# Space populations in spacer-defined octuple patterning: solution key

**Problem.** Mandrels of width $m=s_0$ stand at pitch $P$. Each of $N$ spacer generations deposits a spacer of width $s_j$ on both sidewalls of every line, removes the line, and keeps the spacers as the next lines. Find the space widths, their scaling, and their limits. Evaluate them for $N=3$, $P=$ 128 nm and final line width $w=s_N=$ 8 nm, with all final spaces equal.

**Premises.** Sidewalls are vertical, spacers are conformal, pattern transfer preserves widths, and no space closes. Populations are labelled by origin, so two of them may have the same width.

## (a) The populations

Before generation $j$ there are $2^{j-1}$ lines of width $s_{j-1}$ per period. Removing them opens $2^{j-1}$ spaces of that width. Each space already present loses $2s_j$, one spacer on each side.

Set $k=j-1$. A space opened in generation $k+1$ is narrowed by generations $k+2$ to $N$. The original gap $P-m$ is narrowed by all generations. Hence

$$a_k=s_k-2\sum_{i=k+2}^{N}s_i\quad(2^k\text{ spaces},\ k=0,\dots,N-1),$$

$$b=P-m-2\sum_{i=1}^{N}s_i\quad(\text{one space}).$$

An empty sum is zero. These are $N+1$ populations with $2^N$ spaces in total. For $N=3$:

| Population | Spaces per period | Width |
|---|---|---|
| $a_0$ | 1 | $m-2(s_2+s_3)$ |
| $a_1$ | 2 | $s_1-2s_3$ |
| $a_2$ | 4 | $s_2$ |
| $b$ | 1 | $P-m-2(s_1+s_2+s_3)$ |

## (b) Dimensional analysis and the equal-space design

The $N+2$ lengths $P,s_0,\dots,s_N$ form $N+1$ independent ratios. Multiplying all lengths by one factor multiplies every space by that factor. Equality of the $N+1$ populations imposes $N$ conditions, so one ratio remains free. Take it as $f=w/p$, with final pitch $p=P/2^N$ and common space $g=p-w$, where $0<f<1$.

Setting $a_k=g$ gives $s_{N-1}=g$. Subtracting the conditions for neighbouring $k$ gives

$$s_k=s_{k+1}+2s_{k+2}.$$

Trial solutions $s_k\propto r^{N-k}$ require $r^2=r+2$, so $r=2$ or $r=-1$. Fitting $s_N=w$ and $s_{N-1}=g$ yields

$$s_k=\frac13\left[\frac{P}{2^k}+(-1)^{N-k}(3w-p)\right].$$

For $N=3$ this becomes $m=3p-w$, $s_1=p+w$, $s_2=p-w$ and $s_3=w$.

**Numbers.** The final pitch is 16 nm and every space is 8 nm. The design is $m=$ 40 nm, $s_1=$ 24 nm, $s_2=$ 8 nm and $s_3=$ 8 nm.

## (c) Regimes of line fraction and generation number

**Narrow lines, $f\to0$.** At fixed $P$ and $N=3$, the limits are $m=3p$ and $s_1=s_2=p$. The corrections are $-w$, $+w$ and $-w$ respectively.

**Narrow spaces, $f\to1$.** Substituting $w=p-g$ gives $m=2p+g$, $s_1=2p-g$ and $s_2=g$.

**Crossovers in $f$.** At $f=1/3$ the alternating term vanishes and each width is half the preceding one. Here this occurs at $w=$ 5.33 nm. At $f=1/2$ the last two spacers are equal, which is the design above.

**Large $N$ at fixed $P$ and $f$.** The mandrel obeys

$$m=\frac P3\left[1+(-1)^N\frac{3f-1}{2^N}\right].$$

It tends to $P/3$, here 42.7 nm. For $N=3$ the correction is −6.25 % of that limit. At the small end, $N=1$, the same formula gives $m=P/2-w$.

## (d) Regimes of each width

Vary one length from the equal-space design and hold the others fixed. The spaces are linear in the lengths, so the first-order changes are complete until a space closes.

| Length | Lower limit (nm) | Vanishes there | Upper limit (nm) | Vanishes there |
|---|---|---|---|---|
| $P$ | 120 | $b$ | none | none |
| $m$ | 32 | $a_0$ | 48 | $b$ |
| $s_1$ | 16 | $a_1$ | 28 | $b$ |
| $s_2$ | 0 | $a_2$ | 12 | $a_0,b$ |
| $s_3$ | 0 | lines | 12 | $a_0,a_1,b$ |

Just above a lower limit, the vanishing width equals the distance from that limit. Just below an upper limit, it equals the distance for $m$ and twice the distance for a spacer.

The narrowest population changes at the design point, where all populations cross. For example, $a_0$ is narrowest for smaller $m$, and $b$ is narrowest for larger $m$.

For large $P$, write $P_{\min}=m+2\sum_{i=1}^{N}s_i$. Then

$$\frac bP=1-\frac{P_{\min}}P.$$

The gap takes half the period at $P=2P_{\min}$, here 240 nm.

## (e) A common fractional spacer error

Let every spacer become $(1+\varepsilon)s_j$, with $P$ and $m$ fixed. For $k\ge1$, $a_k$ is multiplied by $1+\varepsilon$ and stays open for $\varepsilon>-1$. For $\varepsilon>0$, $b$ loses $2\varepsilon\sum_{i=1}^{N}s_i$, whereas $a_0$ loses the smaller amount $2\varepsilon\sum_{i=2}^{N}s_i$. The gap $b$ therefore closes first, at

$$\varepsilon_c=\frac{g}{P-m-g}.$$

Inserting the design widths and expanding in $2^{-N}$ gives

$$\varepsilon_c=\frac{3(1-f)}{2^{N+1}}\left\{1+\frac{3}{2^{N+1}}\left[1-f+(-1)^N\left(f-\tfrac13\right)\right]+\dots\right\}.$$

The leading tolerance halves with each added generation. For $N=3$ the leading term gives 9.38 %, the first correction brings it to 9.96 %, and the full expression gives 10 %.

## (f) Independent width errors

Let $m,s_1,\dots,s_N$ have independent errors of zero mean and common standard deviation $\sigma$, with $P$ fixed. The spread $\Sigma$ is the root of the expected variance of the $2^N$ spaces about their mean in one period.

- An error $\delta$ in $m$ widens one space and narrows another by $\delta$. It contributes $2\delta^2/2^N$ to the variance.
- An error $\delta$ in $s_j$, $1\le j\le N-1$, widens $2^j$ spaces by $\delta$ and narrows $2^{j-1}$ by $2\delta$. The mean is unchanged, and the contribution is $3\cdot2^{j-N}\delta^2$.
- An error $\delta$ in $s_N$ narrows half the spaces by $2\delta$. The mean shifts by $-\delta$, and the contribution is $\delta^2$.

Cross terms average to zero. Summing the contributions gives

$$\Sigma^2=\sigma^2\,\frac{2+3(2^N-2)+2^N}{2^N}=4\sigma^2\left(1-2^{-N}\right).$$

At $N=1$ the spread is $\sqrt2\,\sigma$. At large $N$ it is $2\sigma(1-2^{-N-1}+\dots)$, so it saturates while $g=(1-f)P/2^N$ continues to shrink.

Equate $g$ to the large-$N$ spread, treating $N$ as continuous:

$$N_\times=\log_2\frac{(1-f)P+\sigma}{2\sigma}.$$

For an assumed $\sigma=$ 0.5 nm, the spread at $N=3$ is 0.935 nm, against a nominal space of 8 nm. The crossover lies at $N_\times=$ 6.01. With $P$, $f$ and $\sigma$ held fixed, the nominal space exceeds the linear-law spread at $N=6$ and falls below it at $N=7$.

How many spacer generations can be used before the spread overtakes the nominal space? The plot shows $g$ and $\Sigma$ against $N$, treated as continuous, for $P=$ 128 nm, $f=1/2$ and $\sigma=$ 0.5 nm. The space halves with each generation while the spread levels off towards $2\sigma$, and the two curves meet at $N_\times$, close to $N=6$.

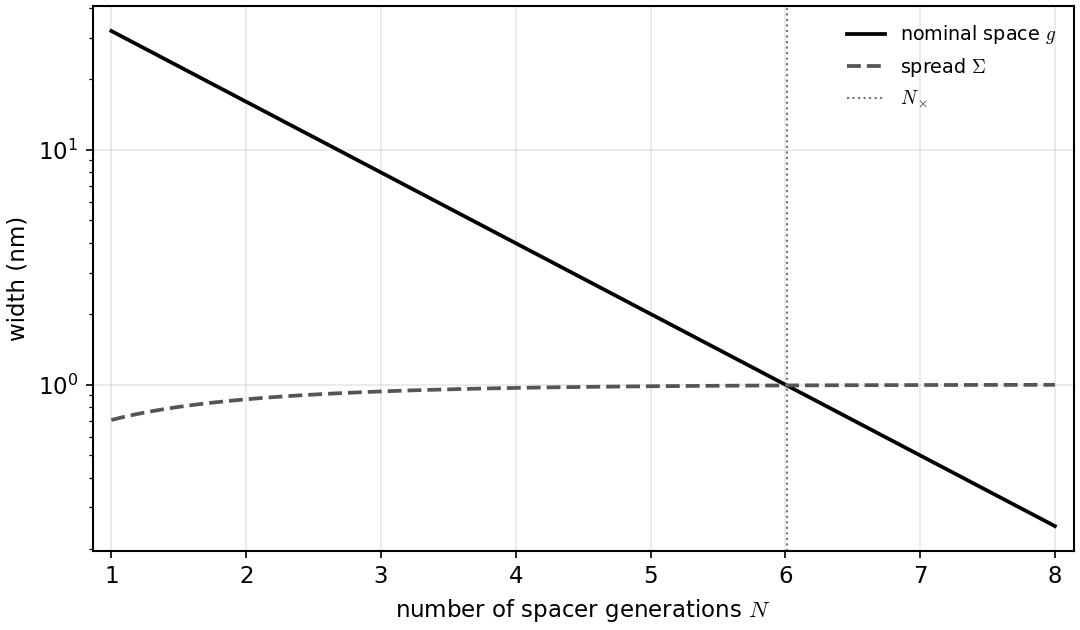

